# Is the native oxide on a relaxed SiGe buffer germanium-free, and what does heating to 700 °C do to it?

## Question

My starting surface for epitaxy is a relaxed Si$_{1-x}$Ge$_x$ buffer with $x$ = 0.5. It carries a native oxide 1 nm thick, has been stored for 86400 s (one day) at 25 °C, and is then held at 700 °C for 60 s. For the exchange

$$\mathrm{Ge} + \mathrm{SiO_2} \rightleftharpoons \mathrm{GeO_2} + \mathrm{Si}$$

I assume a standard reaction Gibbs energy $\Delta G^\circ$ = +350 kJ/mol, independent of temperature. With a number that large, can I take the oxide to be pure SiO$_2$ from the start? I would like to know the germanium content of the oxide before and after the hold, and how much germanium passes between oxide and alloy during the hold.

## Answer

No. In the model below, the equilibrium formula gives the composition at 700 °C, but it misses the composition at room temperature by 61 orders of magnitude, because the exchange is frozen there. The calculation you have in mind is worked through first, as a wrong attempt, and then mended.

### Model and conventions

All results belong to a model system with these premises.

- The alloy is an ideal solution with activities $a_\mathrm{Ge}=x$ and $a_\mathrm{Si}=1-x$, referred to the pure crystals. It is relaxed, so its chemical potentials contain no strain term. It acts as a reservoir that keeps $x$ fixed at the interface.
- The oxide is a uniform ideal mixture in which a fraction $y$ of the cations is germanium. Referred to the pure oxides, $a_{\mathrm{GeO_2}}=y$ and $a_{\mathrm{SiO_2}}=1-y$.
- Cold oxidation is assumed to convert silicon and germanium atoms in the proportion in which it finds them. The oxide therefore enters storage with $y_0=x$.
- From then on the oxide neither gains nor loses oxygen: there is no further oxidation, no evaporation of suboxides and no reduction by the gas. With an assumed cation density of 2 × 10²² cm$^{-3}$, it holds a fixed number $N$ = 2.00 × 10¹⁵ cm$^{-2}$ of cations per unit area.
- Storage lasts a time $t_0$ at $T_0$ = 298.15 K. The temperature then rises in a step to $T_1$ = 973.15 K and stays there for the hold time $t_1$.

The germanium transferred during the hold is counted as positive when it goes from the oxide into the alloy:

$$\Delta N = N\,(y_\mathrm{before}-y_\mathrm{after}).$$

Each species has the molar chemical potential $\mu_i=\mu_i^\circ+RT\ln a_i$, where $R$ is the gas constant. The Gibbs energy of the reaction, read from left to right at the actual composition, is then

$$\Delta_r G=\mu_{\mathrm{GeO_2}}+\mu_\mathrm{Si}-\mu_\mathrm{Ge}-\mu_{\mathrm{SiO_2}}=\Delta G^\circ+RT\ln\frac{y\,(1-x)}{(1-y)\,x}. \tag{1}$$

### The wrong attempt

**This attempt is wrong. One of its five lines is faulty, and its conclusion is false.**

**Line 1.** At equilibrium $\Delta_r G=0$. With $K=\exp(-\Delta G^\circ/RT)$, equation (1) gives

$$\frac{a_{\mathrm{GeO_2}}}{a_{\mathrm{SiO_2}}}=\frac{a_\mathrm{Ge}}{a_\mathrm{Si}}\,K,\qquad\text{so}\qquad y_\mathrm{eq}=\frac{Kx}{1-x+Kx}. \tag{2}$$

**Line 2.** After a day in storage the composition of the native oxide is no longer changing. It has therefore reached equilibrium, and $y_\mathrm{before}=y_\mathrm{eq}(T_0)$.

**Line 3.** At $T_0$ the exponent is $\Delta G^\circ/RT_0$ = 141.2, so $y_\mathrm{before}$ = 4.82 × 10⁻⁶².

**Line 4.** At $T_1$ the exponent is $\Delta G^\circ/RT_1$ = 43.3, so $y_\mathrm{after}=y_\mathrm{eq}(T_1)$ = 1.64 × 10⁻¹⁹.

**Line 5.** The transfer during the hold is $\Delta N$ = −3.27 × 10⁻⁴ cm$^{-2}$.

**Wrong conclusion:** the native oxide is germanium-free from the start, and heating moves less than one germanium atom per square centimetre, in the direction from the alloy into the oxide.

### The symptom

The result contains no clock. Neither the storage time nor the initial composition appears in it, so the attempt would give the same $y_\mathrm{before}$ after one second as after one day. Moreover, $K$ and $y_\mathrm{eq}$ fall toward zero as the temperature falls. Taken literally, the attempt says that the colder the wafer is kept, the more thoroughly it sorts its atoms in a given time.

Counting the events needed for that sorting turns the suspicion into a contradiction. To get from $y_0$ to the value in line 3, the oxide has to give up 1.00 × 10¹⁵ germanium atoms per square centimetre during storage. Each of them leaves through one reverse reaction, in which a silicon atom reduces a GeO$_2$ unit.

Let this step be thermally activated, with the rate constant

$$k_r=\nu\exp(-E/RT), \tag{3}$$

an assumed attempt frequency $\nu$ = 10¹³ s$^{-1}$ and an assumed barrier $E$ = 200 kJ/mol. A GeO$_2$ unit finds a silicon partner with probability $1-x$, so it is reduced at the rate $k_r(1-x)$. As long as $y$ does not exceed $y_0$, the expected number of reductions per unit area during storage is at most

$$N\,y_0\,(1-x)\,k_r(T_0)\,t_0 ,$$

which is 0.00395 cm$^{-2}$. The attempt needs 1.00 × 10¹⁵ events on each square centimetre, and the kinetics supplies less than one.

A single composition reading could expose the attempt as well. Solving (2) for the standard Gibbs energy gives

$$\Delta G^\circ=RT\ln\frac{x\,(1-y_\mathrm{eq})}{(1-x)\,y_\mathrm{eq}}.$$

Even a made-up reading as low as $y$ = 0.01 on the unheated oxide, if taken for an equilibrium value, would require $\Delta G^\circ$ = 11.4 kJ/mol, against the 350 kJ/mol that went into the calculation.

### The faulty line

The fault is in **line 2**, in the step from "no longer changing" to "has reached equilibrium". To see why that step fails, write the mass-action rate law for the exchange, with a forward rate constant $k_f$:

$$\frac{dy}{dt}=k_f\,x\,(1-y)-k_r\,(1-x)\,y. \tag{4}$$

By detailed balance the two terms cancel at the composition (2), which fixes $k_f=Kk_r$. By (1), the ratio of the forward term to the reverse term is then $\exp(-\Delta_r G/RT)$, and the rate law factorises:

$$\frac{dy}{dt}=-\,k_r\,(1-x)\,y\,\left[1-\exp\!\left(-\frac{\Delta_r G}{RT}\right)\right]. \tag{5}$$

The composition may stand still because the bracket is close to zero, which is equilibrium. It may also stand still because the rate constant is so small that almost nothing reacts in the time available, which is a frozen state. Line 2 takes the first reason for granted.

In the native oxide the second one applies. With $y=x$ the logarithm in (1) vanishes, so $\Delta_r G=\Delta G^\circ$ = 350 kJ/mol and the bracket equals $1-K$. The composition stands still because $k_r(T_0)$ is 9.15 × 10⁻²³ s$^{-1}$.

A larger driving force does not help. For any positive $\Delta_r G$ the bracket lies between 0 and 1, so at a fixed barrier no value of $\Delta G^\circ$ can make $y$ fall faster than $k_r(1-x)y$.

Line 1 is correct as a statement about equilibrium, and lines 3 and 5 inherit the fault of line 2. Line 4 also assumes equilibrium without checking it, and the check follows below.

### The mended derivation

Keep the time in the problem. Inserting $k_f=Kk_r$ in (4) and collecting the terms in $y$ gives

$$\frac{dy}{dt}=k_r\left[Kx-(1-x+Kx)\,y\right]=-\frac{y-y_\mathrm{eq}}{\tau},\qquad \frac{1}{\tau}=k_r\,(1-x+Kx). \tag{6}$$

At constant temperature and constant $x$ this is a linear equation with constant coefficients. Its solution, starting from $y_0$, is

$$\boxed{\,y(t)=y_\mathrm{eq}+(y_0-y_\mathrm{eq})\,e^{-t/\tau}\,} \tag{7}$$

The equilibrium formula (2) is the limit of (7) for long times. Since $y_\mathrm{eq}$ is so much smaller than $y_0$, one relaxation time is not enough to reach it. The excess $y-y_\mathrm{eq}$ has fallen to the size of $y_\mathrm{eq}$ itself after

$$t_\mathrm{eq}=\tau\,\ln\frac{y_0-y_\mathrm{eq}}{y_\mathrm{eq}}. \tag{8}$$

Equations (2), (3), (6) and (8) give the following values.

| Quantity | Storage at 25 °C | Hold at 700 °C |
|---|---|---|
| $y_\mathrm{eq}$ | 4.82 × 10⁻⁶² | 1.64 × 10⁻¹⁹ |
| $k_r$ (s$^{-1}$) | 9.15 × 10⁻²³ | 184 |
| $\tau$ (s) | 2.19 × 10²² | 0.0109 |
| $t_\mathrm{eq}$ (s) | 3.07 × 10²⁴ | 0.462 |
| Time available (s) | 86400 | 60 |

**During storage**, the fraction of the way to equilibrium that is covered is $1-e^{-t_0/\tau}\le t_0/\tau$ = 3.95 × 10⁻¹⁸. The oxide keeps the composition with which it formed, $y_\mathrm{before}$ = 0.500. This bound does not depend on $y_0$. An oxidation step that favoured silicon would give another starting value, and storage would preserve that value too.

**During the hold**, equation (7) starts again from $y_\mathrm{before}$. The hold lasts more than a hundred times $t_\mathrm{eq}$, so the oxide reaches equilibrium and $y_\mathrm{after}$ = 1.64 × 10⁻¹⁹. Line 4 is now justified.

Here the large positive $\Delta G^\circ$ has the effect you expected: the equilibrium oxide is almost germanium-free unless the alloy is extremely rich in germanium. Setting $y_\mathrm{eq}=1/2$ in (2) gives $1-x=K/(1+K)$. At $T_1$, an equilibrium oxide that is half GeO$_2$ thus requires an alloy with a silicon fraction of 1.64 × 10⁻¹⁹.

The change from frozen to equilibrating behaviour can be located by setting $\tau=t_1$. Dropping $Kx$ beside $1-x$ in (6) gives

$$T^*=\frac{E}{R\,\ln\left[\nu\,(1-x)\,t_1\right]},$$

which corresponds to 448 °C. The dropped term is a fraction 4.62 × 10⁻²⁶ of the retained one at that temperature.

The change from frozen to equilibrating behaviour shows clearly when (7) is plotted against temperature beside the equilibrium value (2), here with $x=y_0$ = 0.5 and for times of 60 s and one day. After 60 s the oxide is still near $y_0$ below $T^*$, many orders of magnitude above $y_\mathrm{eq}$, while above $T^*$ its germanium fraction drops steeply and joins the equilibrium curve. Waiting a whole day moves the drop to a lower temperature, but leaves the oxide frozen at 25 °C.

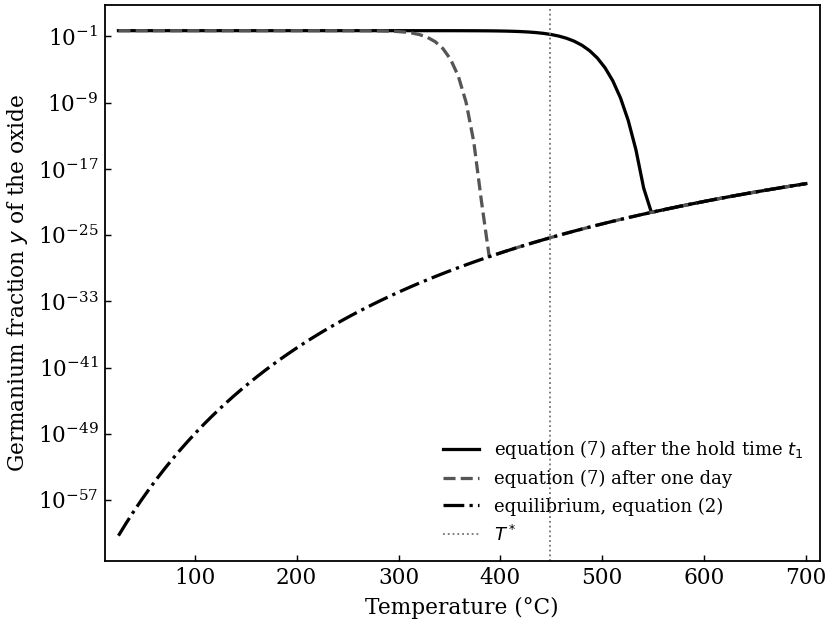

The ordering of the time scales survives a wide change in the assumed barrier. By (3) and (6), the relaxation time equals a given time $t$ when $E=RT\ln[\nu t(1-x+Kx)]$. With the same attempt frequency, $\tau$ is therefore longer than the storage time at $T_0$, and shorter than the hold at $T_1$, for any barrier between 101 and 270 kJ/mol.

### The size of the error

For the buffer with $x$ = 0.5, held at 700 °C, the two calculations compare as follows.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| $y_\mathrm{before}$ | 4.82 × 10⁻⁶² | 0.500 |
| $y_\mathrm{after}$ | 1.64 × 10⁻¹⁹ | 1.64 × 10⁻¹⁹ |
| $\Delta N$ (cm$^{-2}$) | −3.27 × 10⁻⁴ | 1.00 × 10¹⁵ |

The attempt underestimates the germanium fraction of the native oxide by 61.0 orders of magnitude. It gets the final composition right, because the equilibrium state does not depend on the starting value, so examining the oxide after the hold would not reveal the mistake.

The transfer during the hold has the wrong sign and is too small in magnitude by 18.5 orders. In the mended result the oxide releases 1.00 × 10¹⁵ germanium atoms per square centimetre and takes up the same number of silicon atoms. For a diamond lattice with an assumed lattice parameter $a$ = 0.55 nm, one (001) atomic layer holds $2/a^2$ = 6.61 × 10¹⁴ atoms per square centimetre. The germanium released thus amounts to 1.5 atomic layers.

To see what this does to the starting surface, replace the reservoir by a closed, well-mixed alloy layer with $M$ atoms per unit area and an assumed thickness of 10 atomic layers. Conservation of germanium gives its composition after the exchange as

$$x'=x+\frac{N}{M}\,(y_0-y). \tag{9}$$

Since $y\ge 0$, the value of $x'$ is at most $x+Ny_0/M$ = 0.651. Equation (2), evaluated at this bound and at $T_1$, limits the equilibrium fraction $y$ to 3.06 × 10⁻¹⁹. That is small enough to drop from (9), so the two bounds are the equilibrium values to the figures shown.

The oxide again ends up almost germanium-free, while the germanium fraction of the alloy beneath it rises from 0.5 to 0.651. This enrichment takes place during the hold at 700 °C, the step in which the wrong attempt finds less than one atom per square centimetre transferred.